## The van der Waals coefficient from s- and p-wave threshold data

**Problem.** Two $^6$Li atoms, each of mass $m$ = 6.015 amu, collide on one triplet potential without spin couplings; the nuclear spin state supplies the exchange symmetry that each partial wave $l$ requires. The radial function tends to $\sin(kr-l\pi/2+\delta_l)$, and $\tan\delta_0=-ak$, $\tan\delta_1=-Vk^3$ as $k\to0$ define the scattering length $a$ and volume $V$. The data, made for this exercise, with independent standard errors, are

$a$ = (−110 ± 10) nm, $V$ = (−8.3 ± 0.3) nm³.

Infer the parameters $C_6$ and $\phi$ of the following model, with their errors.

**Model.** The potential is $-C_6/r^6$ and the reduced mass is $m/2$. At zero energy,

$$u''=\left[\frac{l(l+1)}{r^2}-\frac{\beta^4}{r^6}\right]u,\qquad \beta^4=\frac{mC_6}{\hbar^2}.$$

Short-range forces enter through the boundary condition $u\propto r^{3/2}\cos(x+\phi-3\pi/8)$ as $r\to0$, where $x=\beta^2/(2r^2)$. The phase $0\le\phi<\pi$ is assumed independent of $l$.

**Forward relation.** The solutions are $\sqrt r\,J_{\pm\nu}(x)$ with $\nu=(2l+1)/4$. Since $J_{\pm\nu}\simeq\sqrt{2/(\pi x)}\cos(x\mp\nu\pi/2-\pi/4)$ at large $x$, the boundary condition selects

$$u=\sqrt r\left[\sin\left(\phi+\frac{l\pi}{4}\right)J_{-\nu}(x)-\sin\left(\phi-\frac{(l+1)\pi}{4}\right)J_\nu(x)\right].$$

At large $r$ the leading terms of the two Bessel series give $u\propto r^{l+1}-c_l\,r^{-l}$, with

$$c_l=\left(\frac\beta2\right)^{2l+1}\frac{\Gamma(1-\nu)}{\Gamma(1+\nu)}\,\frac{\sin[\phi-(l+1)\pi/4]}{\sin(\phi+l\pi/4)}.$$

For $l\le1$ the next term, of order $r^{l-3}$, decays faster than $r^{-l}$. Matching to the $k\to0$ free waves, $r-a$ and $r^2-3V/r$, gives $a=c_0$ and $V=c_1/3$. With the reflection formula for $\Gamma$,

$$a=\bar a\,(1-\cot\phi),\qquad \bar a=\frac{2\pi\beta}{\Gamma(1/4)^2},\tag{1}$$

$$V=-\frac{\kappa\bar a^3}{1+\tan\phi}=-\kappa\bar a^3\,\frac{a-\bar a}{a-2\bar a},\tag{2}$$

where $\kappa=\Gamma(1/4)^8/(144\pi^4)$ = 2.1286.

A bound state reaches threshold when the growing solution is absent, $\sin(\phi+l\pi/4)=0$. The thresholds of $l$ and $l+4$ therefore coincide. By (1), p-wave thresholds lie at $a=2\bar a$, the pole of (2), and d-wave thresholds at $a=\bar a$.

**Inversion.** With $s=a/\bar a$, differentiating (2) gives

$$d\ln|V|=(3-g)\,d\ln\bar a+g\,d\ln|a|,\qquad g=\frac{-s}{(s-1)(s-2)}.$$

For $a<0$ we have $0<g<1/3$, so at fixed $a$ the volume falls monotonically from zero to $-\infty$ as $\bar a$ grows. Each negative pair $(a,V)$ thus determines one $\bar a$. Solving (2) numerically gives $\bar a$ = 1.58 nm, $s$ = −69.6 and $g$ = 0.014. Equation (1) then yields $\phi$ and $\beta$, hence $C_6$.

**Errors.** From $C_6\propto\bar a^4$ and $ds=d\phi/\sin^2\phi$,

$$\frac{dC_6}{C_6}=\frac{4\,(d\ln|V|-g\,d\ln|a|)}{3-g},\qquad d\phi=\frac{s\sin^2\phi\,(3\,d\ln|a|-d\ln|V|)}{3-g}.\tag{3}$$

To first order, the independent relative errors $\epsilon_a$ = 9.1% and $\epsilon_V$ = 3.6% add in quadrature:

$$\frac{\sigma_{C_6}}{C_6}=\frac{4\sqrt{\epsilon_V^2+g^2\epsilon_a^2}}{3-g},\qquad \sigma_\phi=\frac{|s|\sin^2\phi\,\sqrt{9\epsilon_a^2+\epsilon_V^2}}{3-g}.$$

The model's parameters are

$C_6$ = (0.83 ± 0.04) meV nm⁶, $\phi$ = (14.2 ± 1.3) mrad.

The error of $C_6$ comes mainly from $V$, and that of $\phi$ mainly from $a$.

The volume levels off toward $-\kappa\bar a^3$ for $|a|\gg\bar a$, as the curves of (2) against $a$ show, drawn with $C_6$ fixed at 0.83 meV nm⁶ and at one standard error to either side. At the given $a$ = −110 nm they are nearly flat, so the error of $a$ hardly affects $C_6$. There the outer curves meet the horizontal lines that mark the standard error of the given volume, $\sigma_V$ = 0.3 nm³.

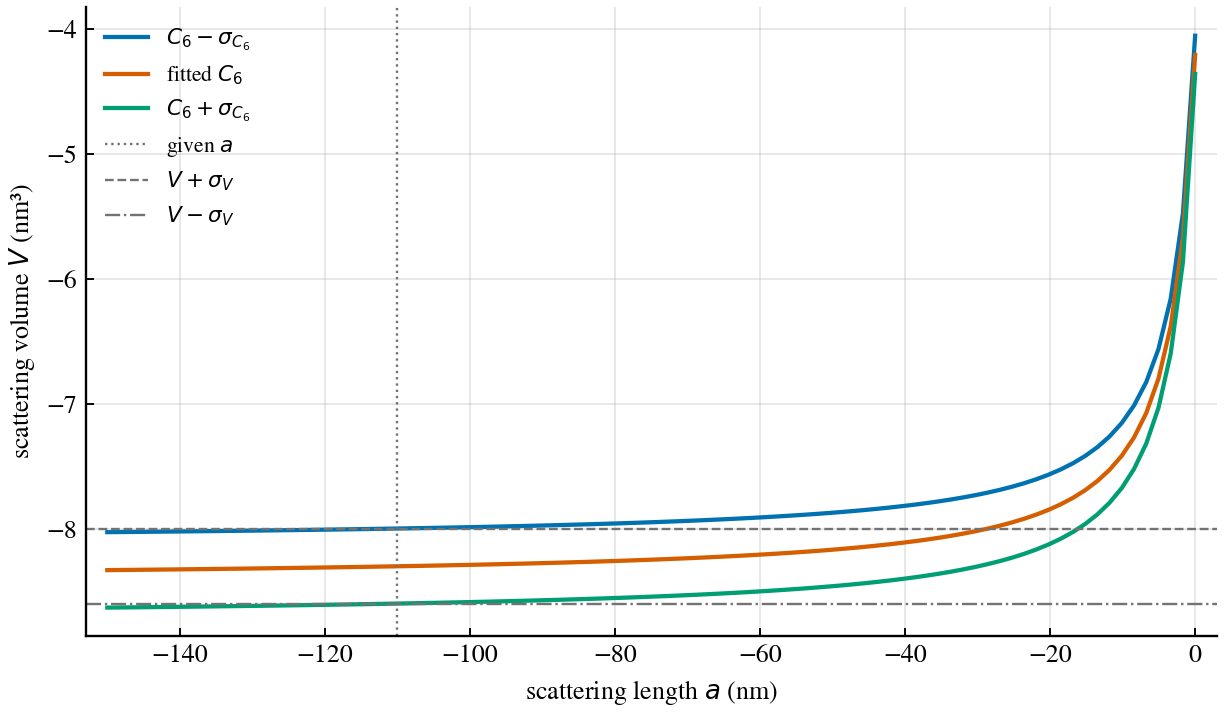

Because any negative pair can be fitted, the fit does not verify that $\phi$ is independent of $l$. If the p-wave phase is $\phi+\Delta$, the first form of (2) changes $\ln|V|$ by $-\Delta/[\cos\phi\,(\sin\phi+\cos\phi)]$ to first order. By (3), an assumed offset $\Delta$ = 0.01 rad then biases the inferred $C_6$ by −1.3%.